# Double-bounce reflectance of pyramid-textured silicon

**Conventions and premises.** A (100) silicon surface carries a square array of identical upright pyramids with {111} facets, touching along their base edges. Valleys and tips are sharp, facets flat and smooth. Light arrives from air (index 1) at normal incidence. Each facet reflects a ray by the law of reflection, with the reflectance of an infinite plane interface, and the powers of separate rays add. Silicon is nonmagnetic with a real index $n>1$. Light that has entered the silicon counts as accepted and is not followed further, so "reflectance" means external reflectance. Angles of incidence are measured from the facet normal. Polarisation s has its electric field perpendicular to the plane of incidence, p has it in that plane.

## Problem 1: First bounce

Find the angle of incidence on the first facet and the direction of the reflected ray.

**Solution.** In cubic axes with $[001]$ pointing up, the incoming direction and the outward normal of the first facet are

$$\mathbf d_0=(0,0,-1),\qquad \mathbf n_1=\tfrac{1}{\sqrt3}(1,1,1).$$

The angle of incidence $\alpha$ obeys

$$\cos\alpha=-\mathbf d_0\cdot\mathbf n_1=\tfrac{1}{\sqrt3},$$

so $\alpha$ = 54.74°. This is also the tilt of the facet against the wafer plane. Reflection reverses the normal component:

$$\mathbf d_1=\mathbf d_0-2(\mathbf d_0\cdot\mathbf n_1)\,\mathbf n_1=\tfrac13(2,2,-1).$$

The third component is negative: the reflected ray still travels downward.

## Problem 2: Second bounce

The facing facet has the normal $\mathbf n_2=\tfrac{1}{\sqrt3}(-1,-1,1)$. Find the second angle of incidence $\theta_2$, the outgoing direction, and the relation between the two planes of incidence.

**Solution.**

$$\cos\theta_2=-\mathbf d_1\cdot\mathbf n_2=\frac{2+2+1}{3\sqrt3}=\frac{5}{3\sqrt3},$$

so $\theta_2$ = 15.79°. In terms of the tilt, $\cos3\alpha=4\cos^3\alpha-3\cos\alpha=-5/(3\sqrt3)$, hence

$$\theta_2=\pi-3\alpha .$$

The outgoing direction is

$$\mathbf d_2=\mathbf d_1+2\cos\theta_2\,\mathbf n_2=\tfrac19(-4,-4,7),$$

which points upward.

The vectors $\mathbf d_0,\mathbf n_1,\mathbf n_2$ all lie in the plane spanned by $[110]$ and $[001]$. Both bounces therefore share one plane of incidence. An s wave stays s and a p wave stays p.

## Problem 3: Which rays make exactly two bounces?

Let $x$ run along $[110]$, $y$ along $[1\bar10]$ and $z$ upward, with a valley at $x=z=0$. The base edge of a pyramid is $2a$, and $y$ is measured from the middle of the valley edge. A ray lands on the left facet at horizontal distance $x_0$ from the valley. Find its later contacts.

**Solution.** Since $\tan\alpha=\sqrt2$, the two facets are $z=\sqrt2\,|x|$. At fixed $y$ they extend to $|x|=a-|y|$, where the section of each pyramid has its flat top.

*Second contact.* The horizontal part of $\mathbf d_1$ has length $2\sqrt2/3$, so the ray falls by $1/(2\sqrt2)$ per unit of $x$. It meets the right facet at $x_1$:

$$\sqrt2\,x_1=\sqrt2\,x_0-\frac{x_1+x_0}{2\sqrt2}\quad\Rightarrow\quad x_1=\tfrac35x_0 .$$

This is lower than the first contact, so it lies on the facing facet for every $x_0\le a-|y|$.

*Possible third contact.* The direction $\mathbf d_2$ leads back to the left and rises by $7/(4\sqrt2)$ per unit of horizontal distance. It meets the plane of the left facet at distance $x_2$ from the valley:

$$\sqrt2\,x_2=\tfrac35\sqrt2\,x_0+\frac{7}{4\sqrt2}\left(x_2+\tfrac35x_0\right)\quad\Rightarrow\quad x_2=9x_0 .$$

The facet exists there if $9x_0\le a-|y|$. Otherwise the ray passes above the flat top of the section while rising, and it escapes.

At each $y$ the landing points fill $0\le x_0\le a-|y|$ uniformly. Thus 1/9 of the light meets a third facet, and 8/9 leaves after exactly two bounces. By symmetry the same shares hold for all four facet orientations.

## Problem 4: Reflectance of one facet

Derive $R_s(\theta)$ and $R_p(\theta)$ for a plane interface from air to index $n$.

**Solution.** In units of the vacuum wavenumber, the normal components of the wavevectors are $\cos\theta$ in air and

$$w=\sqrt{n^2-\sin^2\theta}$$

in silicon, because the tangential component $\sin\theta$ is conserved.

*s polarisation.* Let $r$ and $t$ be the reflected and transmitted electric amplitudes for unit incident amplitude. Continuity of tangential electric and magnetic fields gives

$$1+r=t,\qquad \cos\theta\,(1-r)=w\,t .$$

*p polarisation.* Let $\rho$ and $\tau$ be the corresponding magnetic amplitudes. The tangential electric field is proportional to the normal wavevector component divided by the permittivity, so

$$1+\rho=\tau,\qquad \cos\theta\,(1-\rho)=\frac{w}{n^2}\,\tau .$$

Eliminating $t$ and $\tau$ and squaring the reflected amplitudes:

$$R_s=\left(\frac{\cos\theta-w}{\cos\theta+w}\right)^2,\qquad
R_p=\left(\frac{n^2\cos\theta-w}{n^2\cos\theta+w}\right)^2 .$$

The squares are power ratios because incident and reflected waves travel in the same medium at the same angle to the normal. At $\theta=0$ both reduce to the flat-surface value

$$R_0=\left(\frac{n-1}{n+1}\right)^2 .$$

## Problem 5: Combining the bounces

Find the reflectance $R_{2}$ of the two-bounce path for unpolarised light. Show that the two-bounce light of the pyramid array has the same reflectance for linear polarisation.

**Solution.** By Problem 2 the polarisations do not mix. Each carries half the incident power and is multiplied by its own two reflectances:

$$\boxed{R_{2}=\tfrac12\left[R_s(\alpha)R_s(\theta_2)+R_p(\alpha)R_p(\theta_2)\right]}$$

The averaging comes after the multiplication. With $s_1,p_1$ for the first bounce and $s_2,p_2$ for the second,

$$\tfrac12(s_1s_2+p_1p_2)=\frac{s_1+p_1}{2}\,\frac{s_2+p_2}{2}+\tfrac14(s_1-p_1)(s_2-p_2).$$

The last term is what averaging at each bounce separately would miss. It arises because the first bounce changes the mixture of s and p that reaches the second.

*Linear polarisation.* Let the electric field make the angle $\psi$ with the $x$ axis. Facets facing $\pm x$ receive the p share $\cos^2\psi$, and facets facing $\pm y$ receive the p share $\sin^2\psi$. Both pairs collect equal power. The mean p share is

$$\tfrac12(\cos^2\psi+\sin^2\psi)=\tfrac12,$$

and so is the mean s share. The two-bounce light therefore has the boxed reflectance for every $\psi$.

## Problem 6: Closed form in the index

Express $R_{2}$ through $n$ alone.

**Solution.** From Problems 1 and 2, $\sin^2\alpha=2/3$ and $\sin^2\theta_2=2/27$. Define

$$P=\sqrt{3n^2-2},\qquad Q=\sqrt{27n^2-2}.$$

Then $w=P/\sqrt3$ at the first bounce and $w=Q/(3\sqrt3)$ at the second. The common factors cancel in each fraction:

$$R_{2}=\frac12\left[\left(\frac{P-1}{P+1}\right)^2\left(\frac{Q-5}{Q+5}\right)^2+\left(\frac{n^2-P}{n^2+P}\right)^2\left(\frac{5n^2-Q}{5n^2+Q}\right)^2\right].$$

## Problem 7: Bare pyramids in air at 550 nm

Evaluate the two-bounce reflectance for a model silicon surface with the assumed real index $n$ = 4.1 at this wavelength. Compare it with a flat surface, and bound the reflectance of the whole array for unpolarised light.

**Solution.** The single-facet reflectances are:

| Bounce | Angle of incidence | $R_s$ | $R_p$ |
|---|---|---|---|
| first | 54.74° | 0.561 | 0.172 |
| second | 15.79° | 0.383 | 0.356 |

The s path returns the fraction 0.215 of its power, the p path 0.0611. Their mean is

$R_{2}$ = 13.8 %.

Averaging at each bounce separately would give 13.5 %, which is too low.

*Flat surface.* The same index gives $R_0$ = 36.9 %. The second bounce thus brings the reflectance below half the flat value. Since the interface does not absorb, the fraction $1-R_{2}$ of the two-bounce light enters the silicon. It is 1.37 times the flat-surface fraction $1-R_0$.

*Whole array.* By Problem 3, 8/9 of the light has the reflectance $R_{2}$. For the other 1/9, each polarisation product gains further factors between 0 and 1. Hence

$$\tfrac89R_{2}\le R_{\text{array}}\le R_{2},$$

which places the external reflectance of the array between 12.3 % and 13.8 %.

*Dependence on the assumed index.* Repeating the calculation with $n$ = 4 and $n$ = 4.20 gives $R_{2}$ = 13.2 % and 14.4 %. These percentages belong to the model index; the two angles follow from the crystal geometry and do not depend on it.

The two-bounce reflectance $R_{2}$ stays below the flat-surface value $R_0$ over the whole plotted range of the index, although both rise with $n$. The curves are for unpolarised light at normal incidence on the wafer, with the facet angles fixed at $\alpha$ and $\theta_2$. The vertical line marks the assumed index $n$ = 4.1.

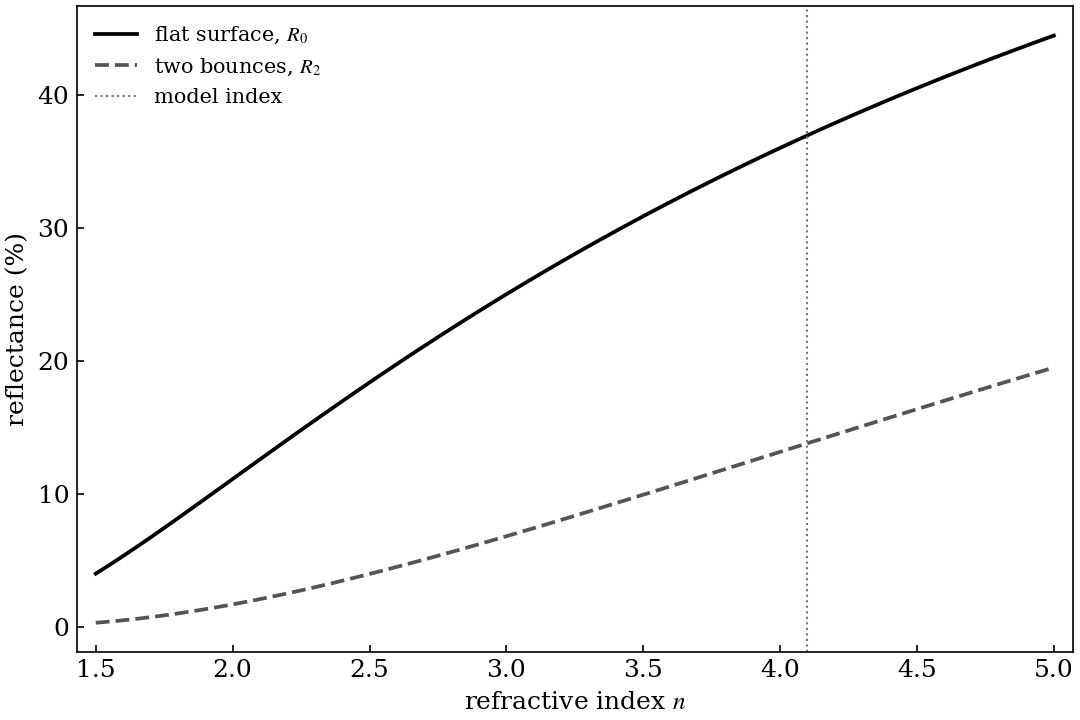

